\section*{Problem: voids in a defect-rich chemical oxide}

A model chemical oxide covers a silicon surface and is heated in vacuum. At its defects it opens into voids, and at the perimeter of each void the reaction
\begin{equation}
\mathrm{Si}+\mathrm{SiO_2}\rightarrow 2\,\mathrm{SiO(gas)}
\end{equation}
removes oxide. The model has these premises.

\begin{itemize}
\item The defects are independent random sites of uniform mean areal density $N$. The assumed mean count is $M=100$ sites in a square of side $a=1000$ nm, so $N=M/a^2$.
\item All voids start at $t=0$ with zero radius. Every piece of perimeter moves into the oxide, along its normal, at the assumed constant speed $v=0.5$ nm/s.
\item Exposed silicon stays exposed. The oxide has the assumed uniform thickness $d=1$ nm and the assumed density $n=20$ formula units of SiO$_2$ per nm$^3$.
\item The plane is infinite, except where an edge is named.
\end{itemize}

Find

(a) the exposed silicon fraction $X$ after $t_1=60$ s;

(b) the time at which $X$ reaches $X_*=0.1$, from the full law and from its early form;

(c) the largest exposure rate and the SiO release per unit area at that moment;

(d) the time asked for in (b) if the mean count in the same square is $M'=1$, with $v$ unchanged.

\section*{Solution, in comments on each step}

\paragraph{1. On ``the voids are discs''.} Isolated voids are discs of radius $R=vt$. After voids merge, the exposed region must still be shown to be the union of such discs. Take an oxide point $p$ and its nearest site $s$. For a point $q$ on the segment from $s$ to $p$, and any other site $s'$, the triangle inequality gives
\begin{equation}
|q-s'|\ \ge\ |p-s'|-|p-q|\ \ge\ |p-s|-|p-q|\ =\ |q-s| .
\end{equation}
No other site is nearer to $q$ than $s$ is. The front from $s$ therefore runs along the segment without being overtaken, and it reaches $p$ at time $|p-s|/v$. No front can arrive sooner, because none travels faster than $v$ and none starts nearer. Hence
\begin{equation}
p \text{ is exposed at time } t \iff \text{at least one site lies within } R=vt \text{ of } p .
\end{equation}
Merging needs no correction to the radii.

\paragraph{2. On ``random''.} Put $m$ sites independently and uniformly into a large area $S$, with $m/S=N$ held fixed. A disc of area $A$ inside $S$ contains none of them with probability $(1-A/S)^m$. Since $S=m/N$,
\begin{equation}
P_0=\lim_{m\to\infty}\left(1-\frac{NA}{m}\right)^{m}=e^{-NA}.
\end{equation}
This step uses independence. It is the point at which a regular array or mutually repelling defects would leave the derivation.

\paragraph{3. On the law itself.} By comment 1, $p$ is still covered by oxide if the disc of radius $vt$ around $p$ is empty of sites. Its area is $A=\pi v^2t^2$, so
\begin{equation}
X(t)=1-e^{-x},\qquad x=\pi N v^2t^2 .
\end{equation}
The unit of $x$ is $\mathrm{nm^{-2}\,(nm/s)^2\,s^2}=1$, as an exponent requires.

\paragraph{4. On ``probability equals area fraction''.} Every point has the same probability $X$ of being exposed, so the mean exposed fraction of any window in the plane is $X$. The fraction in one particular window of area $S$ fluctuates. Two points farther apart than $2R$ have disjoint search discs, so their states are independent. For closer points the covariance is at most $1/4$, the largest variance of a yes-or-no variable. The variance of the window's fraction $f$ then obeys
\begin{equation}
\operatorname{Var} f\ \le\ \frac{1}{S^2}\,S\,\pi(2R)^2\,\frac14=\frac{\pi R^2}{S}.
\end{equation}
It vanishes as $S\to\infty$, and the probability becomes the area fraction. For one square of side $a$ at $t_1$, the standard deviation is at most $\sqrt{\pi}\,vt_1/a=0.0532$.

\paragraph{5. Numbers for (a).} With $R=vt_1=30$ nm,
\begin{equation}
x_1=\pi\,\frac{M}{a^2}\,(vt_1)^2
=\pi\,\frac{100}{(1000\ \mathrm{nm})^2}\,(30\ \mathrm{nm})^2=0.283,
\end{equation}
\begin{equation}
X(t_1)=1-e^{-x_1}=0.246.
\end{equation}

\paragraph{6. On ``overlap is included''.} The quantity $x$ is the sum of all disc areas per unit area, with overlaps counted repeatedly. Let $k$ be the number of discs that cover a given point. It is a Poisson variable of mean $x$, and the mean number of $j$-fold selections among the covering discs is $x^j/j!$. For $k\ge1$ the binomial theorem gives
\begin{equation}
1=1-(1-1)^k=\sum_{j=1}^{k}(-1)^{j+1}\binom{k}{j},
\end{equation}
while for $k=0$ the sum is empty and gives 0. The mean of the sum is therefore the exposed fraction:
\begin{equation}
X=x-\frac{x^2}{2!}+\frac{x^3}{3!}-\dots=1-e^{-x}.
\end{equation}

The second term can be checked by geometry. Two discs of radius $R$ with centres a distance $r<2R$ apart share the lens area
\begin{equation}
\ell(r)=2R^2\arccos\frac{r}{2R}-\frac r2\sqrt{4R^2-r^2}.
\end{equation}
Summed over pairs, with a factor $1/2$ because each pair is met twice, the shared area per unit area is
\begin{equation}
\frac{N^2}{2}\int_0^{2R}\ell(r)\,2\pi r\,dr=\frac{N^2}{2}\,(\pi R^2)^2=\frac{x^2}{2}.
\end{equation}
The integral is $(\pi R^2)^2$ because each point of the first disc is covered by the second for a set of second centres of area $\pi R^2$. At $t_1$ the pair term is $0.0400$. The summed disc area $0.283$ exceeds the exposed fraction $0.246$ because it counts shared areas more than once.

\paragraph{7. On ``early coverage grows as $t^2$''.} Write $X=\int_0^x e^{-u}\,du$. Since $1-u\le e^{-u}\le1$ for $u\ge0$,
\begin{equation}
x-\frac{x^2}{2}\ \le\ X\ \le\ x .
\end{equation}
Division by $x$ shows that $X/x\to1$ as $t\to0$, so the early form is $X\simeq\pi Nv^2t^2$. The exponent 2 comes from the simultaneous start: the number of voids is fixed, and the area of each grows as $t^2$. The bounds also say what ``early'' means: the early form exceeds $X$ by at most $x^2/2$.

\paragraph{8. Numbers for (b).} Solving the full law for time gives
\begin{equation}
t_*=\frac1v\sqrt{\frac{-\ln(1-X_*)}{\pi N}}=36.6\ \mathrm{s}.
\end{equation}
The square root has the unit nm, and division by nm/s leaves seconds. The early form gives
\begin{equation}
t_*^{\mathrm{early}}=\frac1v\sqrt{\frac{X_*}{\pi N}}=35.7\ \mathrm{s}.
\end{equation}
The early form reaches the target sooner because it counts overlaps as fresh silicon.

The exposed fraction $X$ is plotted against time for $M=100$ sites in the square of side $a=1000$ nm and $v=0.5$ nm/s, together with the early form and the lower bound of comment 7. The three curves nearly coincide at first and are still close at the target $X_*=0.1$. Later they separate, and the early form rises past 1, which no area fraction can do.

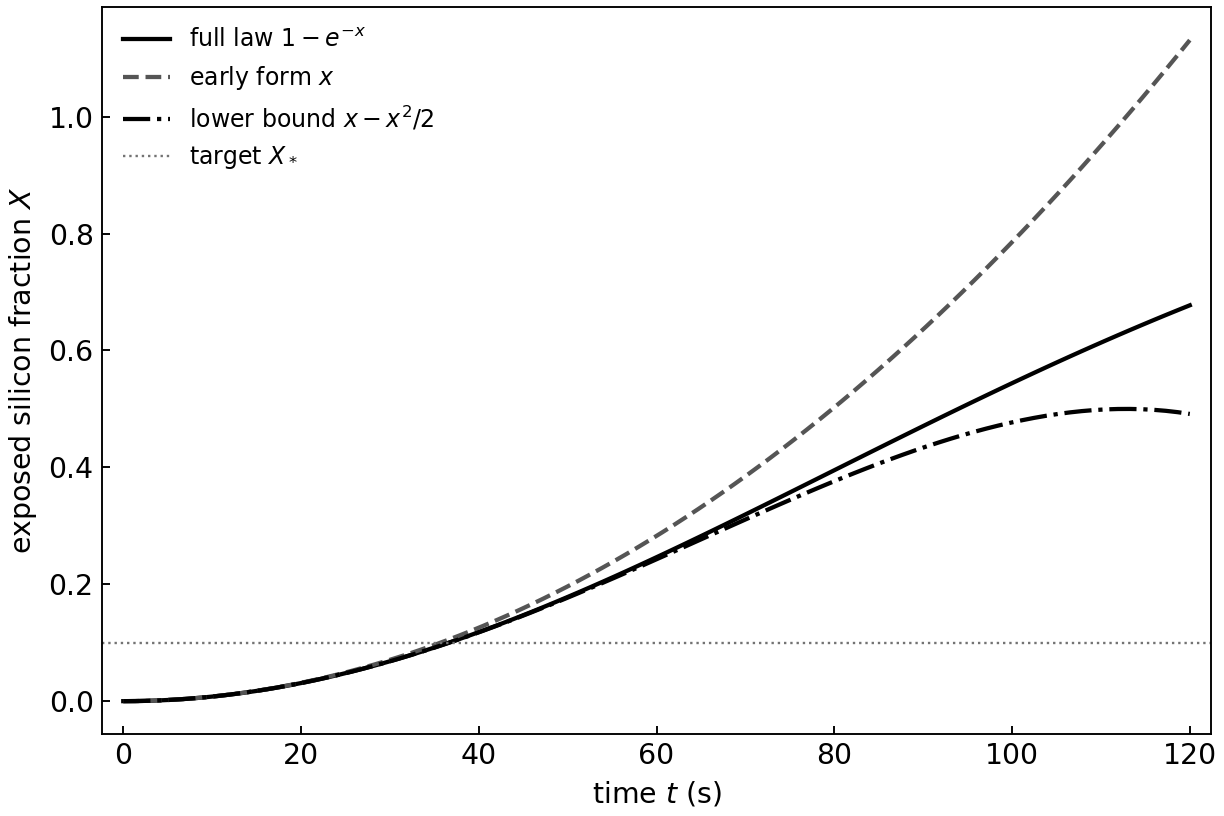

\paragraph{9. On ``perimeter reaction''.} The law must agree with the reaction rate at the perimeter. Per unit area, the discs have total circumference $2\pi RN$. A point on one circumference still borders oxide if no other site lies within $R$ of it. The other sites are independent of the chosen one, so this has probability $e^{-x}$. The active perimeter per unit area is
\begin{equation}
\Lambda=2\pi N v t\,e^{-\pi Nv^2t^2},
\end{equation}
and its advance at speed $v$ exposes silicon at the rate
\begin{equation}
\frac{dX}{dt}=v\Lambda=2\pi Nv^2t\,e^{-\pi Nv^2t^2}.
\end{equation}
This is also the time derivative of the law in comment 3. Growth of the circles raises $\Lambda$, and merging lowers it. Setting the derivative of $t\,e^{-\pi Nv^2t^2}$ to zero gives $1-2\pi Nv^2t^2=0$, so the maximum lies at
\begin{equation}
t_p=\frac{1}{v\sqrt{2\pi N}}=79.8\ \mathrm{s},\qquad
X(t_p)=1-e^{-1/2}=0.393.
\end{equation}
The fraction exposed at the maximum contains neither $N$ nor $v$.

\paragraph{10. Numbers for (c).} Insertion of $t_p$ gives
\begin{equation}
\left(\frac{dX}{dt}\right)_{\max}=v\sqrt{2\pi N}\,e^{-1/2},
\end{equation}
which is $0.760$ percent of the surface per second. Unit area of oxide holds $nd$ formula units, and each releases two SiO molecules. The release per unit total area is
\begin{equation}
J=2nd\,\frac{dX}{dt},\qquad
J_{\max}=0.304\ \mathrm{nm^{-2}\,s^{-1}}.
\end{equation}
The units are $\mathrm{nm^{-3}\cdot nm\cdot s^{-1}}$. Since $X$ rises from 0 to 1, the integral of $J$ over all time is $2nd=40$ molecules per nm$^2$, which accounts for the whole oxide.

\paragraph{11. On ``high defect density'', with (d).} In the law, $N$ and $v$ enter through the product $Nv^2$. At fixed $v$, every time at which a chosen fraction is reached scales as $N^{-1/2}$. For the lower count,
\begin{equation}
t_*'=t_*\sqrt{\frac{M}{M'}}=366\ \mathrm{s},
\end{equation}
longer by the factor $10$. The same scaling holds for the mean time at which a point loses its oxide. A point survives to time $t$ with probability $1-X(t)$, so this mean is
\begin{equation}
\bar t=\int_0^\infty e^{-\pi Nv^2t^2}\,dt=\frac{1}{2v\sqrt N}=100\ \mathrm{s}
\end{equation}
for the defect-rich oxide. A coverage curve $X(t)$ alone fixes $Nv^2$ and leaves $N$ and $v$ undetermined separately. A measured $\Lambda$ at one time separates them, through $v=(dX/dt)/\Lambda$.

\paragraph{12. On ``infinite plane''.} Let the oxide end at a straight edge that starts no reaction itself. A point on the edge can be reached from sites in a half disc, of area $\pi v^2t^2/2$. Its exposure probability is
\begin{equation}
X_{\mathrm{edge}}=1-e^{-x/2},
\end{equation}
which is $0.132$ at $t_1$, below the value $0.246$ of the interior. Points farther than $vt$ from the edge have complete search discs and follow the law of comment 3.

\paragraph{Results.} (a) $X=0.246$. (b) $36.6$ s from the full law and $35.7$ s from the early form. (c) $0.760$ percent per second and $0.304$ SiO molecules per nm$^2$ and second, at $79.8$ s. (d) $366$ s. These are values of the model with its assumed $N$, $v$, $d$ and $n$.